# Which barrier did the atom cross?

A hydrogen atom moves from one bonding partner to another over an energy barrier 1.0 eV high. Two explanations of its rate agree about the top of the barrier, in height and in curvature, but disagree about the lower slopes. One has long, gentle feet (the Eckart shape), while the other stays narrow on the way down (a parabola). Tunnelling multiplies the classical rate by a factor $\kappa$, calculated here for motion along a single line. The barrier height and curvature are example values, not those of a particular reaction.

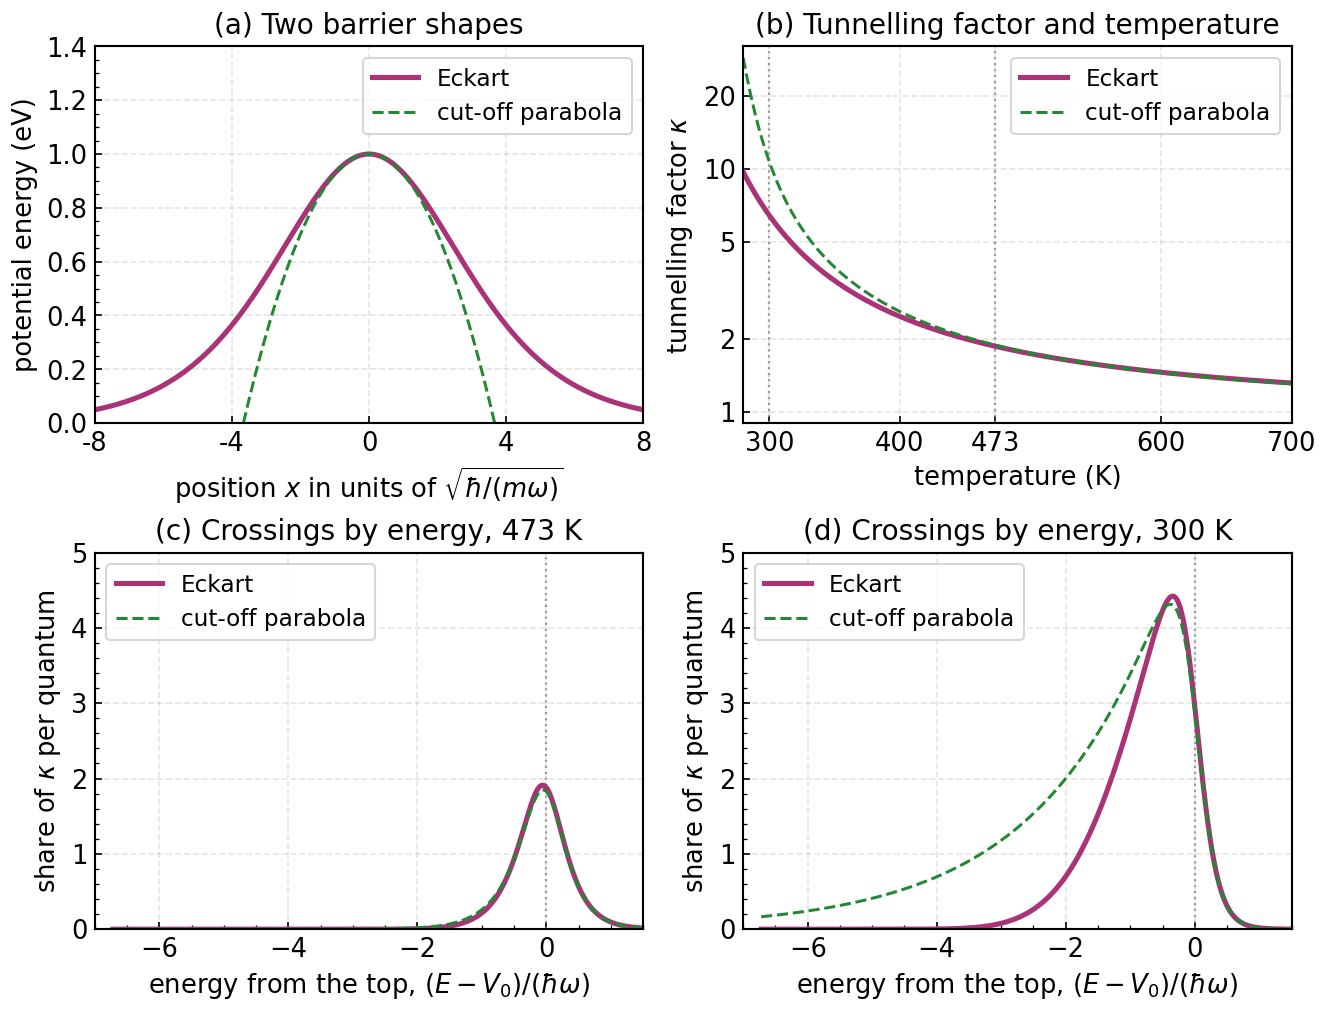

## The task

Cover panel (b). In panels (c) and (d), energy is counted from the top of the barrier in quanta of $\hbar\omega = 0.149$ eV, where $\omega$ is set by the curvature at the top. The area under each curve is its $\kappa$.

1. Order the four areas from smallest to largest. Mark any pair too close to call.
2. Plan a measurement that could tell the two barriers apart. At which temperature would you look for the difference, and what else must you know?

## The line of reasoning

**Ordering the areas.** The two curves in (c) enclose the smallest areas, and they are the pair too close to call. The solid curve is a little higher at its peak, the dashed one a little higher on its left flank, and these differences nearly cancel.

Both areas in (d) are larger. Here the peaks are again almost equal, so the order is decided on the left. Read the vertical gap between the curves at −1, −2, −3, −4, −5 and −6, and add the six gaps. Each stands for a strip one quantum wide, so the sum is the extra area under the dashed curve: a little over 4. The order is therefore: the pair at 473 K, Eckart at 300 K, parabola at 300 K. Uncover (b) and check it along the two dotted lines.

**Why the tail appears only in the cold.** Two tendencies compete as the energy falls. Fewer atoms get through, but many more atoms are available. For the parabola, the chance of tunnelling well below the top drops by a factor of $e^{2\pi} \approx 535$ per quantum. At 300 K the population grows by $e^{\hbar\omega/(k_\mathrm{B}T)} \approx 316$ per quantum, where $k_\mathrm{B}$ is Boltzmann's constant. The product shrinks only to $316/535 = 0.59$ of its value with each step down. Two steps should leave $0.59^2 = 0.35$. Test this on the dashed curve in (d) between −2 and −4.

At 473 K the population grows by a factor of only about 38 per quantum, so the tail dies almost at once. Crossings then happen near the top, where the two barriers are alike.

The Eckart barrier loses its tail even at 300 K. Panel (a) shows why: at 0.4 eV, about four quanta below the top, compare the widths of the two barriers. The atom has further to tunnel through the Eckart shape, and its chance falls faster.

(The parabolic curves use the transmission of an endless parabola, counted only from the reactant energy upwards. They stand for a barrier that stays narrow, not for one with a sharp corner at its foot.)

**Planning the measurement.** The place to look is 300 K. But an experiment gives a rate $k$, not $\kappa$. In the simplest rate theory,

$$k = \kappa\,C\,T\,e^{-V_0/(k_\mathrm{B}T)},$$

with barrier height $V_0$ and a factor $C$ that depends on the other motions of the atoms. A quantum-chemical calculation of these motions shows how $C$ changes with temperature. Divide that change out of the measured rates, so that $C$ is a constant from here on. $V_0$ and $C$ must then be found without first deciding between the barriers. The right-hand part of (b) makes this possible:

1. **Measure the rate at several temperatures from 473 to 700 K.** The two values of $\kappa$ agree there to within about 1.5 %, so either curve can be used to divide tunnelling out.
2. **Plot $\ln[k/(\kappa T)]$ against $1/T$.** The slope gives $V_0$, and the line gives $C$.
3. **Extend the line to 300 K and measure the rate there.** The measured rate divided by the extended classical rate is the experimental $\kappa$.

**How accurate must it be?** At 300 K in (b), the two factors differ by a ratio of about 1.7. An error $\delta$ in $V_0$ also changes the result. Even if the line is exact at 473 K, extending it to 300 K multiplies the error by

$$\frac{1}{k_\mathrm{B}\cdot 300\ \mathrm{K}}-\frac{1}{k_\mathrm{B}\cdot 473\ \mathrm{K}} = 38.68-24.53 = 14.15\ \mathrm{eV^{-1}}$$

in the exponent. An error of $\ln 1.7/14.15 \approx 0.04$ eV would imitate the whole difference between the barriers. With 0.01 eV, the false factor is only $e^{0.14} \approx 1.15$. That requires the ratio of the rates at 473 and 700 K to be known to about 8 %.

**What else could raise $\kappa$?** A sharper top could, even with gentle feet, so the quantum-chemical calculation must also supply the curvature there. A bent path could too: the atom can cut the corner and tunnel more than it would along a single line. Before measuring, therefore, recalculate both curves of (b) with this sideways motion included. Check that they still agree in the hot range and part at 300 K, and use them in the three steps. Then compare the experimental $\kappa$ with the two recalculated values at 300 K: the lower one supports gentle feet, the upper one a barrier that stays narrow. For a straight path, these values are simply the two crossings of the 300 K line in (b).